\section*{Worked problem: valley masses on a miscut silicon surface}

\textbf{Problem.} The surface normal of an unstrained Si(001) wafer is tilted by $\theta=4^\circ$ from $[001]$ towards $[110]$. Model the conduction band by six uncoupled parabolic valleys on the $\langle 100\rangle$ axes, all with the same minimum energy. The assumed longitudinal and transverse masses are $m_l=0.9\,m_e$ and $m_t=0.2\,m_e$, where $m_e$ is the free-electron mass. The interface is a flat plane and a hard wall at $z=0$. Silicon fills $z>0$, where a given uniform field of magnitude $F=0.01\ \mathrm{V/nm}$ presses the electrons against the wall.

\begin{enumerate}
\item[(a)] Find the quantisation mass $m_z$ and the in-plane density-of-states mass $m_d$ of each valley.
\item[(b)] Find the lowest subband energy of each valley.
\item[(c)] With the potential held fixed and at zero temperature, find the sheet density at which a second group of valleys begins to fill.
\end{enumerate}

\textbf{Conventions.} The unit vector $\hat{\mathbf n}$ is normal to the interface and $z=\hat{\mathbf n}\cdot\mathbf r$. Energies are measured from the valley minimum at the wall, wavevectors from the centre of the valley, and $e>0$. The mass $m_d$ refers to one valley; spin and valley degeneracy are counted separately.

\subsection*{Solution}

\textbf{Separating the motion.} A valley with a uniform, symmetric, positive inverse-mass tensor $W$ has the effective-mass Hamiltonian
\begin{equation}
H=\tfrac12\,\mathbf p\cdot W\cdot\mathbf p+V(z).
\end{equation}
Write the envelope function as $e^{i\mathbf k\cdot\mathbf r}\psi(z)$ with $\mathbf k\perp\hat{\mathbf n}$, and set $W_{nn}=\hat{\mathbf n}\cdot W\cdot\hat{\mathbf n}$ and $b=\hat{\mathbf n}\cdot W\cdot\mathbf k$. Then $\psi$ obeys the one-dimensional problem with
\begin{equation}
H_{\mathbf k}=\tfrac12 W_{nn}p_z^2+\hbar b\,p_z+\tfrac12\hbar^2\,\mathbf k\cdot W\cdot\mathbf k+V(z).
\end{equation}
The substitution $\psi=e^{-ibz/W_{nn}}\chi$ replaces $p_z$ by $p_z-\hbar b/W_{nn}$. This cancels the term linear in $p_z$ and leaves
\begin{equation}
\left[\tfrac12W_{nn}p_z^2+V(z)\right]\chi
=\left[E-\frac{\hbar^2}{2}\left(\mathbf k\cdot W\cdot\mathbf k-\frac{b^2}{W_{nn}}\right)\right]\chi .
\end{equation}
The phase factor commutes with $V(z)$ and preserves the condition $\psi(0)=0$. The subbands are therefore
\begin{equation}
E_j(\mathbf k)=E_j+\frac{\hbar^2}{2}\,\mathbf k\cdot M\cdot\mathbf k,
\qquad \frac1{m_z}=W_{nn},
\end{equation}
where, for in-plane axes $\alpha,\beta$,
\begin{equation}
M_{\alpha\beta}=W_{\alpha\beta}-\frac{W_{\alpha n}W_{n\beta}}{W_{nn}} .
\end{equation}
The potential fixes the energies $E_j$, but neither $m_z$ nor $M$ depends on its shape.

\textbf{The density-of-states mass.} The states with in-plane energy below $\varepsilon$ fill an ellipse of area $2\pi\varepsilon/(\hbar^2\sqrt{\det M})$ in $\mathbf k$-space. Division by $(2\pi)^2$ gives a density of states per area, valley and spin of $m_d/(2\pi\hbar^2)$ with $m_d=1/\sqrt{\det M}$. Gaussian elimination of the $n$ row of $W$ gives $\det W=W_{nn}\det M$. Since $\det W=1/(m_lm_t^2)$,
\begin{equation}
m_d=\sqrt{\frac{m_l m_t^2}{m_z}} .
\end{equation}

\textbf{Masses in terms of one angle.} For a valley on the unit axis $\hat{\mathbf a}$,
\begin{equation}
W=\frac{1}{m_t}\,\mathbf 1+\left(\frac1{m_l}-\frac1{m_t}\right)\hat{\mathbf a}\hat{\mathbf a}^{T}.
\end{equation}
With $c=\hat{\mathbf a}\cdot\hat{\mathbf n}$ this yields
\begin{equation}
\frac1{m_z}=\frac{c^2}{m_l}+\frac{1-c^2}{m_t}.
\end{equation}
The in-plane direction perpendicular to $\hat{\mathbf a}$ is a principal axis of $M$ with mass $m_t$. The other principal mass follows from $m_d^2=m_1m_t$:
\begin{equation}
m_1=\frac{m_lm_t}{m_z}=m_tc^2+m_l(1-c^2).
\end{equation}

\textbf{(a) Masses.} The tilted normal is
\begin{equation}
\hat{\mathbf n}=\left(\frac{\sin\theta}{\sqrt2},\ \frac{\sin\theta}{\sqrt2},\ \cos\theta\right).
\end{equation}
The two valleys on $\pm[001]$ have $c^2=\cos^2\theta=0.99513$. The four valleys on $\pm[100]$ and $\pm[010]$ share $c^2=\tfrac12\sin^2\theta=0.002433$ and remain equivalent for this tilt direction. For the first group,
\begin{equation}
\frac{1}{m_z}=\frac{0.99513}{0.9\,m_e}+\frac{0.004866}{0.2\,m_e}
=\frac{1.130}{m_e},
\end{equation}
and hence
\begin{equation}
m_d=\sqrt{(0.9\,m_e)(0.2\,m_e)^2\,\frac{1.130}{m_e}}
=0.2017\,m_e .
\end{equation}
The same two steps for the second group complete the set:
\begin{center}
\begin{tabular}{lccc}
\hline
Valleys & $m_z/m_e$ & $m_1/m_e$ & $m_d/m_e$\\
\hline
$\pm[001]$ & 0.8849 & 0.2034 & 0.2017\\
$\pm[100],\ \pm[010]$ & 0.2004 & 0.8983 & 0.4239\\
\hline
\end{tabular}
\end{center}

\textbf{(b) Subband energies.} For $z>0$ the potential energy is $V=eFz$. Define the length
\begin{equation}
\ell=\left(\frac{\hbar^2}{2m_zeF}\right)^{1/3}.
\end{equation}
In the variable $\xi=z/\ell$ the equation for $\chi$ at $\mathbf k=0$ becomes
\begin{equation}
-\frac{d^2\chi}{d\xi^2}+\xi\chi=\frac{E}{eF\ell}\,\chi .
\end{equation}
The solution that decays into the silicon is $\chi=\mathrm{Ai}(\xi-E/eF\ell)$. The hard wall requires $\mathrm{Ai}(-E/eF\ell)=0$, so that
\begin{equation}
E_j=r_j\,eF\ell,\qquad \mathrm{Ai}(-r_j)=0,\qquad r_0=2.338,\quad r_1=4.088.
\end{equation}
For the $\pm[001]$ valleys, $\ell=1.627\ \mathrm{nm}$ and
\begin{equation}
E_0^{[001]}=2.338\times(0.01\ \mathrm{eV/nm})(1.627\ \mathrm{nm})
=38.04\ \mathrm{meV}.
\end{equation}
For the four side valleys, $\ell=2.669\ \mathrm{nm}$ and
\begin{equation}
E_0^{\mathrm{side}}=62.41\ \mathrm{meV}.
\end{equation}

\textbf{(c) Onset of the second group.} The second subband of the $\pm[001]$ valleys starts at $E_1^{[001]}=66.50\ \mathrm{meV}$, above $E_0^{\mathrm{side}}$. The side valleys are thus the next to fill, once the Fermi level has risen above $E_0^{[001]}$ by
\begin{equation}
\Delta E=E_0^{\mathrm{side}}-E_0^{[001]}=24.37\ \mathrm{meV}.
\end{equation}
Up to that point, two valleys with two spin states each hold the electrons. The onset density is
\begin{equation}
N_{\mathrm{on}}=2\times2\times\frac{m_d}{2\pi\hbar^2}\,\Delta E
=\frac{2m_d\,\Delta E}{\pi\hbar^2},
\end{equation}
with $m_d=0.2017\,m_e$ of the $\pm[001]$ valleys. In numbers,
\begin{equation}
N_{\mathrm{on}}=\left(1.685 \times 10^{11}\ \mathrm{meV^{-1}\,cm^{-2}}\right)
\left(24.37\ \mathrm{meV}\right)
=4.11 \times 10^{12}\ \mathrm{cm^{-2}} .
\end{equation}

\textbf{Effect of the miscut.} At $\theta=0$ the quantisation masses are $m_l$ and $m_t$, and the same field gives $\Delta E=24.62\ \mathrm{meV}$. Because $m_t<m_l$, the tilt lowers $m_z$ of the $\pm[001]$ valleys and raises that of the side valleys. Since $E_0\propto m_z^{-1/3}$, the two lowest levels approach each other, and the splitting shrinks by 0.25 meV. These values belong to the model with the assumed masses.

The approach of the two lowest levels under tilt is plotted over the full range from $[001]$ to $[110]$, with the field held at $F=0.01\ \mathrm{V/nm}$ and the masses at $m_l=0.9\,m_e$ and $m_t=0.2\,m_e$. The miscut of this wafer lies where both curves are still nearly flat. They cross at $\theta=54.7^\circ$, where the normal points along $[111]$ and $c^2=1/3$ for all six valleys; beyond it the four side valleys are lowest.

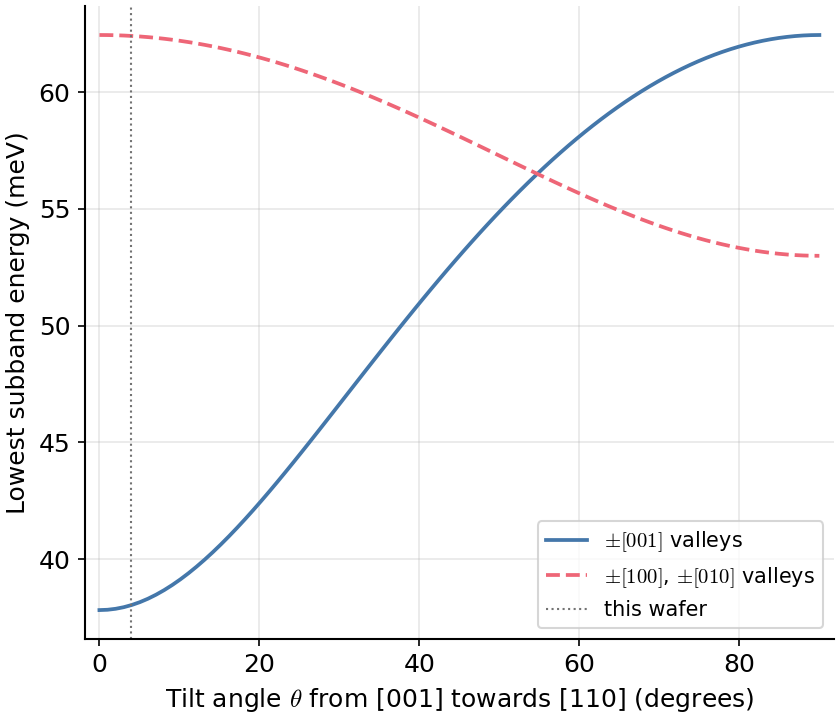

